LOTHE–POUND FACTOR AND REPLACEMENT FREE ENERGY
Comments on free clusters in a supersaturated metal vapour

THE STATEMENT

A metal vapour in a deposition chamber has temperature T and volume V. It holds N_1 single atoms of mass m at partial pressure p, and N_n clusters of n atoms. The supersaturation is S = p/p_sat, where p_sat is the partial pressure of single atoms over the flat condensed phase. Then

N_n = N_1 Φ exp(n ln S − θ n^(2/3)),   Φ = q_tr q_rot / q_rep,

q_tr = (2π n m kT/h²)^(3/2) kT/p,
q_rot = π^(1/2) (8π² I kT/h²)^(3/2),   I = (2/5) n m r²,
q_rep = (kT/ħω)^6.

Here k is Boltzmann's constant, h is Planck's constant and ħ = h/2π. The cluster is a uniform ball of radius r with volume v per atom, so r = (3nv/4π)^(1/3). Its surface energy per area is γ, and θ = γA_1/kT with A_1 = 4π(3v/4π)^(2/3). The frequency ω belongs to the held cluster of comment 2.

At fixed T and p, Φ grows as n⁴. With ΔG(n) = −kT ln(N_n/N_1), the critical size n* is the maximum of ΔG and satisfies

ln S = (2/3) θ n^(−1/3) − 4/n.

COMMENTS ON THE REFERENCE STATE

1. What the capillarity term counts.
The capillarity model gives a cluster the free energy F_held = nμ_sat + γA, with A = A_1 n^(2/3). The chemical potential μ_sat is the free energy per atom of the condensed phase at saturation. In a phase at rest whose atoms vibrate about sites, n atoms have 3n vibrations and no free coordinate. The premise here is that the surface term γA leaves this count unchanged. So F_held describes a cluster that is held in place and in orientation. A free cluster has 3n − 6 vibrations, 3 translations and 3 rotations. Six vibrations must be taken out before the six free motions are put in.

2. Why the six lost vibrations have a frequency independent of n.
Take the Einstein model for the hold: a spring of constant mω² ties each atom to its site R_i, measured from the centre of mass. Displace the whole cluster by d and turn it through a small rotation vector φ. The spring energy is

(mω²/2) Σ |d + φ × R_i|² = (1/2) n m ω² d² + (1/2) I ω² φ².

The cross terms vanish because Σ R_i = 0, and the last term uses the equal moments of inertia of a ball. The kinetic energy is (1/2) n m (dd/dt)² + (1/2) I (dφ/dt)². Both stiffnesses are ω² times the matching inertia, so all six rigid-body motions oscillate at ω, whatever n is.

3. What the replacement free energy is.
A classical oscillator of frequency ω has the partition function kT/ħω. The six lost vibrations therefore contribute q_rep = (kT/ħω)^6, and their free energy is F_rep = −kT ln q_rep. Since −kT ln Φ = −kT ln(q_tr q_rot) − F_rep, the replacement free energy is subtracted. For q_rep > 1 this raises ΔG, while the free motions lower it when q_tr q_rot > 1.

FIRST DERIVATION: ENERGY LEVELS AND THE LAW OF MASS ACTION

4. From partition functions to cluster numbers.
Treat the clusters of each size as an ideal gas, and let Z_n be the partition function of one n-cluster in V. The N_n clusters contribute −kT ln(Z_n^(N_n)/N_n!) to the free energy. With Stirling's formula, the derivative with respect to N_n is μ_n = −kT ln(Z_n/N_n). Equilibrium with single atoms of chemical potential μ requires μ_n = nμ, hence

N_n = Z_n exp(nμ/kT).

Clusters beyond a chosen largest size are excluded, which makes this equilibrium possible in a supersaturated vapour. For n = 1 the same relation reads N_1 = Z_1 exp(μ/kT). Dividing by its value at saturation gives S = exp[(μ − μ_sat)/kT], so μ = μ_sat + kT ln S.

5. Translation.
A cluster of mass M = nm in a cubic box of edge L has, along each axis, the levels h²j²/(8ML²) with j = 1, 2, 3 and so on. For closely spaced levels the sum over j becomes an integral:

∫ exp[−h²j²/(8ML²kT)] dj = L (2πMkT)^(1/2)/h, taken from 0 to ∞.

Three axes give (2πMkT/h²)^(3/2) V.

6. Rotation, and the source of π^(1/2).
A rigid body with three equal moments of inertia has the levels ħ²J(J+1)/2I, each with (2J+1)² states. One factor 2J+1 counts the projections on a fixed axis in space, the other those on an axis fixed in the body. Put a = ħ²/(2IkT) and x = J + 1/2. Then J(J+1) = x² − 1/4, and for small a the sum tends to

∫ 4x² exp(−ax²) dx = π^(1/2) a^(−3/2), taken from 0 to ∞.

Since 1/a = 8π²IkT/h², this is q_rot. No symmetry number appears, because the atoms are taken to be arranged so that no rotation other than the identity maps the cluster onto itself.

7. Assembly.
The held cluster has the partition function exp(−F_held/kT), which contains the 3n − 6 internal vibrations and the factor q_rep. Dividing by q_rep leaves the internal vibrations. Multiplying by the free motions gives

Z_n = (2π n m kT/h²)^(3/2) V (q_rot/q_rep) exp[−(nμ_sat + γA)/kT].

Insert this into N_n = Z_n exp(nμ/kT), with μ − μ_sat = kT ln S and γA/kT = θ n^(2/3). Then divide by N_1. The volume enters as V/N_1, and the ideal-gas law makes this kT/p. The result is the stated N_n with Φ = q_tr q_rot/q_rep.

8. The power of n, and the critical condition.
The mass in q_tr gives n^(3/2). Since r² grows as n^(2/3), I grows as n^(5/3), and q_rot as n^(5/2). The product grows as n⁴, and q_rep does not change this. Hence

ΔG/kT = −n ln S + θ n^(2/3) − 4 ln n + constant.

Treat n as continuous and set the derivative to zero:

−ln S + (2/3) θ n^(−1/3) − 4/n = 0.

This is the critical condition. The second derivative is −(2/9) θ n^(−4/3) + 4/n². It is negative, and the point is a maximum of ΔG, when n^(2/3) > 18/θ.

SECOND DERIVATION: REVERSIBLE WORK AND THERMAL SPREADS

9. From work to the mean number.
Let W be the reversible work, at fixed T, V and μ, that brings one n-cluster into V. The probability of finding one cluster, divided by that of finding none, is y = exp(−W/kT). For independent identical clusters, the corresponding ratio for j clusters is y^j/j!. This is a Poisson distribution, whose mean is y. Hence N_n = exp(−W/kT). The work is collected in three steps.

10. Steps one and two: condense and shape.
For an ideal vapour dμ = (kT/p′) dp′ at fixed T. Integration from p_sat to p gives μ − μ_sat = kT ln S. Moving n atoms from the vapour to the condensed phase costs −n kT ln S. Shaping them into a cluster costs γA. The springs of comment 2 are still on, so the cluster is held.

11. Step three: let go.
Switch off the hold on the six rigid-body coordinates and leave the internal vibrations as they are. In classical statistics the integrals over momentum and angular momentum are the same for the held and the free cluster, and they cancel in the ratio. What remains is a ratio of accessible room.

The centre of the held cluster has a Gaussian distribution, with the effective volume

w_t = ∫ exp[−n m ω² d²/(2kT)] d³d = [2πkT/(n m ω²)]^(3/2).

The orientation has the effective volume

w_r = ∫ exp[−I ω² φ²/(2kT)] d³φ = [2πkT/(I ω²)]^(3/2).

After release the centre has the room V and the orientation has the room 8π². The work of release is therefore −kT ln[8π² V/(w_t w_r)].

12. Why the room for orientation is 8π².
Describe a rotation by its axis and its angle χ between 0 and π. The rotation-invariant volume element is 2(1 − cos χ) dχ times the solid-angle element of the axis. For small χ the first factor becomes χ² dχ, so the element agrees with the d³φ used in w_r. The total is

4π ∫ 2(1 − cos χ) dχ = 8π², taken from 0 to π.

The Gaussian for w_r replaces a hold energy that can be written for any angle. Turning a ball through χ stretches the springs by a total energy Iω²(1 − cos χ). This becomes Iω²χ²/2 for small χ, and small angles carry the integral when Iω² is much larger than kT.

13. Assembly without Planck's constant.
The three steps add up to

W = −n kT ln S + γA − kT ln[8π² V/(w_t w_r)].

Insert this in N_n = exp(−W/kT), divide by N_1 and use V/N_1 = kT/p:

Φ = 8π² (kT/p) [n m ω²/(2πkT)]^(3/2) [I ω²/(2πkT)]^(3/2).

Planck's constant does not occur. To recover the form with partition functions, note that

(2π n m kT/h²)^(3/2) (ħω/kT)³ = [n m ω²/(2πkT)]^(3/2),
π^(1/2) (8π² I kT/h²)^(3/2) (ħω/kT)³ = 8π² [I ω²/(2πkT)]^(3/2).

The product of the left sides, times kT/p, is q_tr q_rot/q_rep. The two routes give the same Φ.

14. The term 4/n as a narrowing of spreads.
A heavier held cluster is more sharply placed: w_t falls as n^(−3/2). It is also more sharply oriented: w_r falls as I^(−3/2), which is n^(−5/2). The room after release does not depend on n. The work of release thus contains −4kT ln n, and its change per added atom is −4kT/n. At the critical size the total work is stationary under the addition of an atom:

dW/dn = −kT ln S + (2/3) θ kT n^(−1/3) − 4kT/n = 0.

Division by kT gives the critical condition again.

COMMENTS ON READING THE RESULT

15. Which pressure stands in q_tr.
It is the actual partial pressure p, since the prefactor of N_n is the actual N_1. The product N_1 q_tr does not depend on p. At fixed T, N_n therefore grows as S^n and not as S^(n+1). If the prefactor is written with the number of atoms at saturation instead, q_tr must contain p_sat.

16. What the 4 rests on.
The free motions supply n⁴, and the Einstein hold supplies a q_rep without n. If another model of the condensed phase gave q_rep proportional to n^s, the last term of the critical condition would be −(4 − s)/n.

17. Which way the critical size moves.
Without Φ the critical size is n_c = [2θ/(3 ln S)]³. With Φ, the capillarity term at n* must equal ln S + 4/n*. That exceeds ln S, and the capillarity term falls with n, so n* < n_c at the same S. To first order in the added term, n_c − n* = 12/ln S.

18. A worked model.
Take atoms of mass 64 amu at T = 1200 K, p = 100 Pa and S = 60. The assumed parameters of the model are v = 0.012 nm³, γ = 1.3 N/m and ω = 3 × 10¹³ s⁻¹. They give θ = 19.9. The numbers below belong to this model.

Critical size without Φ: n_c = 34.0
Critical size with Φ: n* = 30.9
Radius at n*: r = 0.446 nm
Translation: q_tr = 1.14 × 10¹⁴
Rotation: q_rot = 1.22 × 10⁹
Replacement: q_rep = 2.06 × 10⁴
Factor at n*: Φ = 6.74 × 10¹⁸
Barrier without Φ: 69.5 kT
Barrier with Φ: 26.0 kT

The replacement free energy is F_rep = −9.93 kT. The first-order estimate of the shift, 12/ln S, is 2.93, and the difference of the two critical sizes is 3.02.

The plot below shows ΔG/kT against n with and without Φ, at T = 1200 K, p = 100 Pa and S = 60, with the other parameters of the model also held fixed. Φ lowers the curve at every size shown. The gap between the curves, ln Φ, widens as n grows, and this moves the maximum from n_c to the slightly smaller n*.

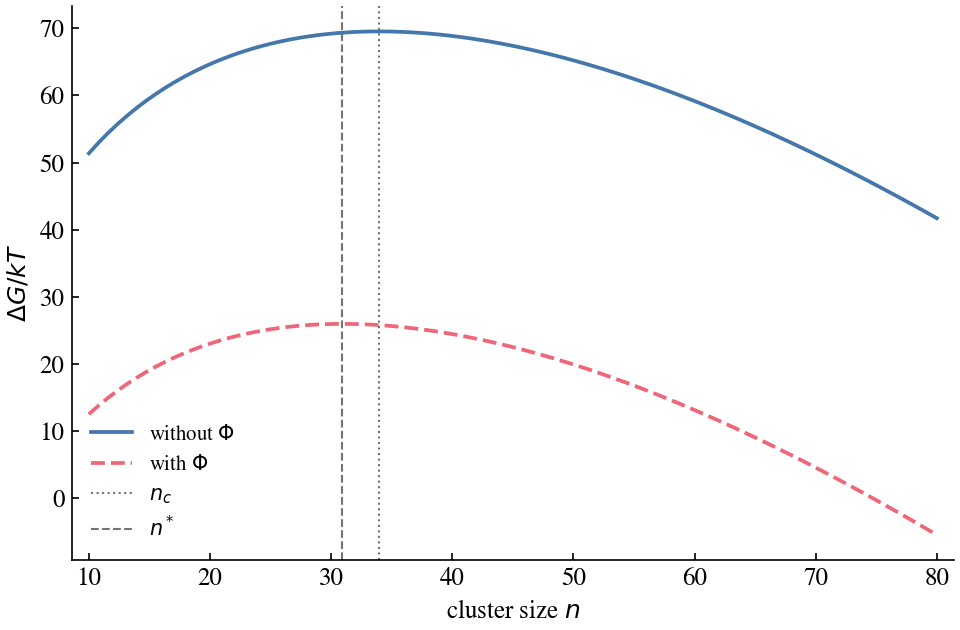

19. Why n = 1 is not a check on Φ.
Continued to n = 1, the formula would make N_1 equal to N_1 Φ S exp(−θ), with Φ taken at n = 1. In the model the factor after N_1 is 1.02 × 10⁶ instead of 1. There is no contradiction, since a single atom has no orientation to release and does not satisfy the premises set for a cluster.

WHAT EACH ROUTE ASSUMES

20. Premises common to both.
The vapour and the clusters form ideal gases. Each cluster is a uniform ball with fixed v and γ. The condensed phase keeps its saturation chemical potential at pressure p. The capillarity free energy belongs to a held cluster, and the hold has the Einstein form. Release leaves the internal vibrations unchanged and uncoupled from the rigid motion. No rotation other than the identity maps the cluster onto itself. Sizes beyond a chosen limit are excluded, and n is treated as continuous in the critical condition.

21. Premises of the first route.
The translational and rotational levels must be close together compared with kT, so that sums become integrals. Cluster numbers must be large enough for Stirling's formula. The lost vibrations need not be classical: with quantum levels the same argument holds with q_rep = [2 sinh(ħω/2kT)]^(−6), which is again independent of n. In the model this is 0.991 times the classical value.

22. Premises of the second route.
All six rigid-body motions must be classical in both states, held and free, for the momentum integrals to cancel. The held cluster must turn through small angles only. In the model the root-mean-square angle about one axis is 0.00839 rad. Stirling's formula is not needed, since the Poisson distribution gives the mean number for any value of y.